Mass product rule for a fin rotated on a (001) wafer

Conventions. A fin stands on a (001) wafer with vertical sidewalls. The axis z is the sidewall normal, x the channel direction and y the vertical [001]. The signed angle θ runs from [100] to z in the wafer plane, so that in crystal coordinates

e_z = (cos θ, sin θ, 0), e_x = (−sin θ, cos θ, 0), e_y = (0, 0, 1).

The conduction band has six Δ valleys, in pairs along [100], [010] and [001]. Each is an ellipsoid with longitudinal mass m_l and transverse mass m_t, where m_l > m_t. Wave vectors are counted from the valley minimum. The premises are parabolic valleys, masses independent of position, no coupling between valleys, and a potential V(z) that confines along z alone. The fin is thus treated as uniform along x and y.

Problem 1. The inverse mass tensor in fin axes

Find the components of the inverse mass tensor w of the [100] pair in the axes of the fin.

Solution. In crystal axes w = diag(1/m_l, 1/m_t, 1/m_t), and the two valleys of the pair share this tensor. A component in fin axes is w_ab = e_a · w e_b, which gives

w_zz = cos²θ/m_l + sin²θ/m_t
w_xx = sin²θ/m_l + cos²θ/m_t
w_xz = sin θ cos θ (1/m_t − 1/m_l)
w_yy = 1/m_t, w_xy = w_yz = 0.

The vertical motion decouples. The motions along x and z are coupled unless sin 2θ = 0.

Problem 2. Separating the confined motion

Find the mass m_z that sets the confinement levels and the mass m_x that sets the dispersion of a subband along the channel.

Solution. Write the envelope as exp(i k_x x + i k_y y) F(z). With the operator k_z = −i d/dz, the equation for F is

{(ħ²/2)[w_zz k_z² + 2 w_xz k_x k_z + w_xx k_x² + w_yy k_y²] + V(z)} F = E F.

The term linear in k_z is removed by a phase factor:

F(z) = exp(−i b k_x z) φ(z), b = w_xz/w_zz.

Acting on F, the operator k_z becomes k_z − b k_x acting on φ. The terms in x and z then become

w_zz (k_z − b k_x)² + 2 w_xz k_x (k_z − b k_x) + w_xx k_x²
= w_zz k_z² + (w_xx − w_xz²/w_zz) k_x².

The cross terms cancel because w_zz b = w_xz. The phase factor commutes with V(z), and it leaves a zero of the envelope at a hard wall in place. Hence

E = E_n + ħ²k_x²/(2m_x) + ħ²k_y²/(2m_t),

where E_n are the levels of a particle of mass m_z in V(z), and

1/m_z = w_zz, 1/m_x = w_xx − w_xz²/w_zz.

The channel mass is therefore not 1/w_xx when w_xz ≠ 0. The reason lies in the mean wave vector across the fin. A bound state φ can be chosen real, so its mean k_z vanishes, and the mean k_z in F is −b k_x. The mean velocity across the fin is then

ħ(w_zz⟨k_z⟩ + w_xz k_x) = 0,

as a bound state requires. Setting k_z = 0 instead, which leads to 1/w_xx, would leave a net velocity into the sidewall.

Problem 3. The product rule

Express m_z and m_x through θ, and find their product for each of the three valley pairs.

Solution. Put the channel mass over a common denominator:

1/m_x = (w_xx w_zz − w_xz²)/w_zz = D/w_zz.

Here D is the determinant of the block of w in the wafer plane. A rotation leaves a determinant unchanged, so D keeps its value in crystal axes, D = 1/(m_l m_t). With w_zz from Problem 1,

m_z = m_l m_t/(m_t cos²θ + m_l sin²θ)
m_x = m_t cos²θ + m_l sin²θ.

The denominator of m_z is m_x itself, and therefore

m_z m_x = m_l m_t at every angle θ.

For the [010] pair the two entries of the in-plane block change places, which exchanges cos²θ and sin²θ in both masses. The determinant is the same, and so is the product m_l m_t.

For the [001] pair the in-plane block is the unit matrix divided by m_t. Both masses equal m_t at every angle, and the product is m_t². The long axis of this ellipsoid is vertical, so its mass along y is m_l.

Problem 4. Levels tied to channel masses

Let V(z) be a well of width W with hard walls. Relate the levels of the [100] and [010] pairs to their channel masses, and find the energy between their lowest subbands.

Solution. The levels are E_n = ħ²π²n²/(2m_z W²). Replacing 1/m_z by m_x/(m_l m_t) gives, for both pairs,

E_n = ħ²π²n² m_x/(2 m_l m_t W²).

At fixed n and W the level is proportional to the channel mass. Of these two pairs, the one with the lower subband has the lighter channel mass. The difference of the lowest levels follows from the two values of w_zz:

E₁[010] − E₁[100] = (ħ²π²/2W²)(1/m_t − 1/m_l) cos 2θ.

It vanishes at θ = ±π/4, where the two pairs also have equal channel masses.

Problem 5. A relaxed silicon-rich SiGe fin with a [110] channel

Consider a model of a relaxed silicon-rich SiGe fin whose lowest conduction minima are the Δ valleys. Relaxed means here that no strain splits the six bulk minima. The assumed masses are m_l = 0.9 mₑ and m_t = 0.2 mₑ, with mₑ the free-electron mass. The fin is 5 nm wide, has hard walls and is held at 300 K.
(a) Find the masses and the lowest level of each valley pair.
(b) Find the width at which the splitting between the valley groups equals k_BT.
(c) Find what changes when the fin is turned by δ = 5° from this orientation, towards θ = 0.

Solution. (a) A channel along [110] has the sidewall normal [1 −1 0], so θ = −π/4 and cos²θ = sin²θ = 1/2. The [100] and [010] pairs then share

m_z = 2m_l m_t/(m_l + m_t), m_x = (m_l + m_t)/2,

and form a group of four valleys. The [001] pair has m_z = m_x = m_t. With energies counted from the common bulk minimum, the model gives:

Valleys | m_z/mₑ | m_x/mₑ | m_z m_x/mₑ² | E₁ (meV)
[100] and [010] | 0.327 | 0.550 | 0.180 | 46.0
[001] | 0.200 | 0.200 | 0.0400 | 75.2

The product in the first row equals m_l m_t. Since m_l > m_t, the four-valley group has the larger confinement mass and holds the lowest subband. Its channel mass is also the larger one. The proportionality of Problem 4 does not order these two groups, because their mass products differ.

The shortcut 1/w_xx would give the four valleys a channel mass of 0.327 mₑ instead of 0.550 mₑ. At this orientation w_xx = w_zz, so the shortcut merely repeats the confinement mass.

The channel mass m_x of the [100] pair is compared with the shortcut 1/w_xx as the fin turns from a [100] channel to a [010] channel, with m_l = 0.9 mₑ and m_t = 0.2 mₑ held fixed. The two agree at both ends, where w_xz = 0. At every angle between them, including that of the [110] channel, the shortcut gives too light a mass.

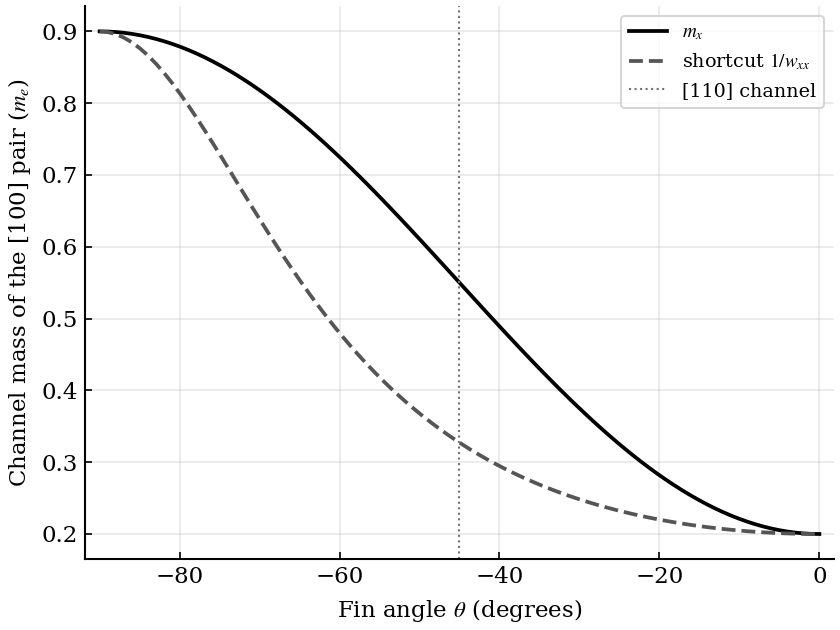

(b) Subtracting the two levels gives

Δ = E₁[001] − E₁[100] = (ħ²π²/4W²)(1/m_t − 1/m_l),

which is 29.2 meV for this fin. Setting Δ = k_BT and solving for the width gives

W* = (πħ/2) √[(1/m_t − 1/m_l)/(k_BT)] = 5.32 nm.

The fin is narrower than W*, and Δ grows as 1/W², so its splitting exceeds k_BT.

(c) Now θ = −π/4 + δ and cos 2θ = sin 2δ. By Problem 4 the four valleys split into two pairs separated by

E₁[010] − E₁[100] = 2Δ sin 2δ = 10.2 meV,

with the [100] pair lower. The channel masses separate as well:

m_x[100] = (m_l + m_t)/2 − [(m_l − m_t)/2] sin 2δ = 0.489 mₑ
m_x[010] = (m_l + m_t)/2 + [(m_l − m_t)/2] sin 2δ = 0.611 mₑ.

The confinement masses are 0.368 mₑ and 0.295 mₑ. Each pair retains the product m_z m_x = m_l m_t = 0.180 mₑ². Turning the fin therefore trades confinement mass against channel mass within each of these pairs, while the [001] pair keeps both of its masses.